# Second-order index error of a finite-difference mode solver

A mode solver that replaces a second derivative by a three-point difference returns an effective index that depends on the grid step. For a smooth index profile the leading part of this error follows from the mode itself. It is positive and proportional to the square of the step.

## Premises and conventions

The field varies along the guide as $e^{i\beta z}$. The vacuum wavenumber is $k_0=2\pi/\lambda$, the effective index is $n_{\rm eff}=\beta/k_0>0$, and primes denote derivatives with respect to $x$.

1. The mode $\phi(x)$ is real and obeys the scalar equation
$$\phi''+k_0^2n^2(x)\,\phi=B\,\phi,\qquad B=k_0^2n_{\rm eff}^2 .\tag{1}$$
2. The function $n^2(x)$ is real, bounded and smooth, with bounded derivatives. The mode is guided: $\phi$ and $\phi'$ decay exponentially as $|x|\to\infty$.
3. The grid $x_j=x_0+jh$ has uniform step $h$ and covers the whole line. Arithmetic is free of rounding error. The solver finds eigenvalues of
$$(A_hu)_j=\frac{u_{j+1}-2u_j+u_{j-1}}{h^2}+k_0^2n^2(x_j)\,u_j .\tag{2}$$
4. For all sufficiently small $h$, one simple eigenvalue $B_h$ of $A_h$ lies near $B$, and the rest of the spectrum of $A_h$ stays at least a distance $g>0$ from $B$, with $g$ independent of $h$.

The computed index is $n_h=\sqrt{B_h}/k_0$, and the error is $\delta n=n_h-n_{\rm eff}$.

Equation (1) gives $\phi''=(B-k_0^2n^2)\phi$. Repeated differentiation expresses every higher derivative through $\phi$ and $\phi'$ with bounded coefficients. By premise 2, all derivatives of $\phi$ therefore decay exponentially.

## Step 1: error of the stencil

Taylor's theorem gives $\phi(x_j+h)$ and $\phi(x_j-h)$. In their sum the odd powers of $h$ cancel:
$$\phi(x_j+h)+\phi(x_j-h)=2\phi+h^2\phi''+\frac{h^4}{12}\phi''''+O(h^6),$$
with the right side evaluated at $x_j$. Subtracting $2\phi$, dividing by $h^2$ and using (1) yields
$$(A_h\phi)_j=B\,\phi(x_j)+\tau_j,\qquad \tau_j=\frac{h^2}{12}\phi''''(x_j)+O(h^4).\tag{3}$$
The remainder is bounded by $h^4/360$ times the largest $|\phi^{(6)}|$ between $x_j-h$ and $x_j+h$, so it also decays exponentially with $|x_j|$.

## Step 2: from stencil error to eigenvalue error

Define the grid inner product and norm
$$\langle u,v\rangle_h=h\sum_j u_jv_j,\qquad \|u\|_h^2=\langle u,u\rangle_h .$$
The operator $A_h$ is symmetric in this product: its off-diagonal coefficients are equal in both directions, and its diagonal is real.

Split the sampled exact mode as $\phi=u+r$, where $u$ is its projection on the eigenvector belonging to $B_h$, and $r$ is orthogonal to $u$. Equation (3) reads $(A_h-B)\phi=\tau$. Since $A_h$ is symmetric, it maps the space orthogonal to the eigenvector into itself. The orthogonal part of the equation is thus $(A_h-B)r=\tau_\perp$, and premise 4 gives
$$\|r\|_h\le\frac{\|\tau\|_h}{g}=O(h^2).\tag{4}$$
Hence $u\ne0$ for small enough $h$. The inner product of $(A_h-B)\phi=\tau$ with $u$ gives
$$(B_h-B)\langle u,\phi\rangle_h=\langle u,\tau\rangle_h .$$
Orthogonality gives $\langle u,\phi\rangle_h=\|u\|_h^2=\|\phi\|_h^2-\|r\|_h^2$. Therefore
$$B_h-B=\frac{\langle\phi,\tau\rangle_h-\langle r,\tau\rangle_h}{\|\phi\|_h^2-\|r\|_h^2}.\tag{5}$$
By (4) and the Cauchy–Schwarz inequality, $\langle r,\tau\rangle_h$ and $\|r\|_h^2$ are both $O(h^4)$. The numerator's first term is $O(h^2)$, so
$$B_h-B=\frac{h^2}{12}\,\frac{\langle\phi,\phi''''\rangle_h}{\|\phi\|_h^2}+O(h^4).\tag{6}$$
The change in the eigenvector has dropped out at order $h^2$.

## Step 3: from sums to integrals

For a smooth function whose derivatives all decay exponentially, the Euler–Maclaurin formula has no endpoint terms on the whole line. Replacing the sums in (6) by integrals consequently changes the result by no more than $O(h^4)$:
$$B_h-B=\frac{h^2}{12}\,\frac{\int\phi\,\phi''''\,dx}{\int\phi^2\,dx}+O(h^4).$$
Integrating by parts twice, with boundary terms that vanish by decay, gives
$$\int\phi\,\phi''''\,dx=-\int\phi'\phi'''\,dx=\int(\phi'')^2\,dx .$$
This integral is positive: if $\phi''$ vanished everywhere, $\phi$ would be a straight line, and a nonzero straight line does not decay at both ends.

## Step 4: from eigenvalue to effective index

Since $B_h-B=k_0^2(n_h^2-n_{\rm eff}^2)$,
$$\delta n=\frac{B_h-B}{k_0^2(n_h+n_{\rm eff})} .$$
The denominator equals $2k_0^2n_{\rm eff}+O(h^2)$. Hence
$$\boxed{\;\delta n=\frac{h^2}{24\,k_0^2n_{\rm eff}}\,\frac{\int(\phi'')^2\,dx}{\int\phi^2\,dx}+O(h^4)\;}\tag{7}$$
The leading error raises the effective index.

Substituting (1) for $\phi''$ gives a form without derivatives:
$$\delta n=\frac{h^2k_0^2}{24\,n_{\rm eff}}\,\frac{\int(n_{\rm eff}^2-n^2)^2\phi^2\,dx}{\int\phi^2\,dx}+O(h^4).$$

Equation (7) has the form $n_h=n_{\rm eff}+Ch^2+O(h^4)$, with $C$ independent of $h$. Two runs, with steps $h$ and $h/2$, can therefore be combined to cancel the $h^2$ term:
$$\frac{4n_{h/2}-n_h}{3}=n_{\rm eff}+O(h^4).\tag{8}$$

## Numerical illustration: a buried ion-exchanged glass guide

Consider a model of a buried silver ion-exchanged glass guide at $\lambda=$ 1550 nm, with the assumed profile
$$n^2(x)=n_s^2+\Delta\,\mathrm{sech}^2(x/w),\qquad \Delta=(n_s+\delta_p)^2-n_s^2 .$$
The assumed parameters are a substrate index $n_s=$ 1.5, a peak index rise $\delta_p=$ 0.01 and a width parameter $w=$ 2000 nm. The results below belong to this model.

**The mode.** Let $t=x/w$ and try $\phi=\mathrm{sech}^s t$ with $s>0$. Differentiating twice gives
$$w^2\phi''=\left[s^2-s(s+1)\,\mathrm{sech}^2t\right]\phi .$$
This agrees with (1) if
$$s(s+1)=k_0^2w^2\Delta,\qquad n_{\rm eff}^2=n_s^2+\frac{s^2}{k_0^2w^2}.$$
The positive root is $s=\tfrac12\left(\sqrt{1+4k_0^2w^2\Delta}-1\right)=$ 0.9928, which gives $n_{\rm eff}=$ 1.50499. The mode has no zero, so by Sturm's oscillation theorem it is the fundamental mode.

**The integral ratio.** Let $I_p=\int_{-\infty}^{\infty}\mathrm{sech}^p t\,dt$. The derivative of $\mathrm{sech}^pt\,\tanh t$ is $(p+1)\,\mathrm{sech}^{p+2}t-p\,\mathrm{sech}^pt$, and its integral over the line is zero. Thus $I_{p+2}=pI_p/(p+1)$, and
$$\frac{I_{2s+2}}{I_{2s}}=\frac{2s}{2s+1},\qquad \frac{I_{2s+4}}{I_{2s}}=\frac{4s(s+1)}{(2s+1)(2s+3)} .$$
Squaring the expression for $w^2\phi''$ and integrating gives
$$w^4\frac{\int(\phi'')^2dx}{\int\phi^2dx}=s^4-\frac{4s^4(s+1)}{2s+1}+\frac{4s^3(s+1)^3}{(2s+1)(2s+3)}=\frac{s^3(3s+4)}{(2s+1)(2s+3)} .$$
Equation (7) becomes, to leading order,
$$\delta n=\frac{h^2}{24\,k_0^2n_{\rm eff}w^4}\,\frac{s^3(3s+4)}{(2s+1)(2s+3)} .\tag{9}$$

The leading error passes through a maximum as the guide is widened. The curves show $\delta n$ from (9) against the width parameter $w$ for three peak index rises $\delta_p$, with the step $h=$ 200 nm, the wavelength $\lambda=$ 1550 nm and the substrate index $n_s=$ 1.5 held fixed. A larger $\delta_p$ raises the error and moves its maximum to a narrower guide.

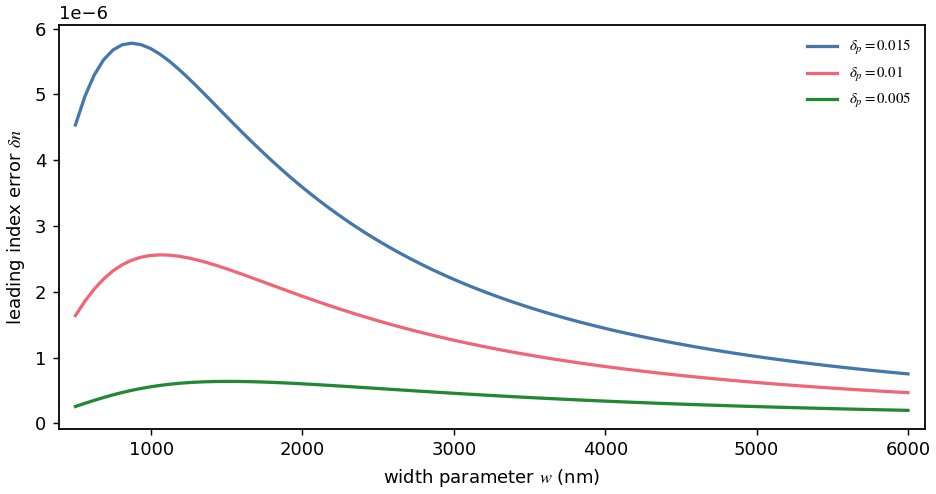

**Comparison with the solver.** The matrix of (2) is diagonalised with a grid point at $x=0$ and the field set to zero at $|x|=$ 10.0 $w$. Its largest eigenvalue gives $n_h$, from which the analytical $n_{\rm eff}$ is subtracted.

| Step $h$ (nm) | $\delta n$ from (9) | $\delta n$ from diagonalisation |
|---|---|---|
| 400 | 7.73 × 10⁻⁶ | 7.78 × 10⁻⁶ |
| 200 | 1.93 × 10⁻⁶ | 1.94 × 10⁻⁶ |

The two columns agree within one percent at the smaller step and within two percent at the larger. Combining the two computed indices by (8) leaves an error of magnitude 1.2 × 10⁻⁸, less than a tenth of the error at the smaller step.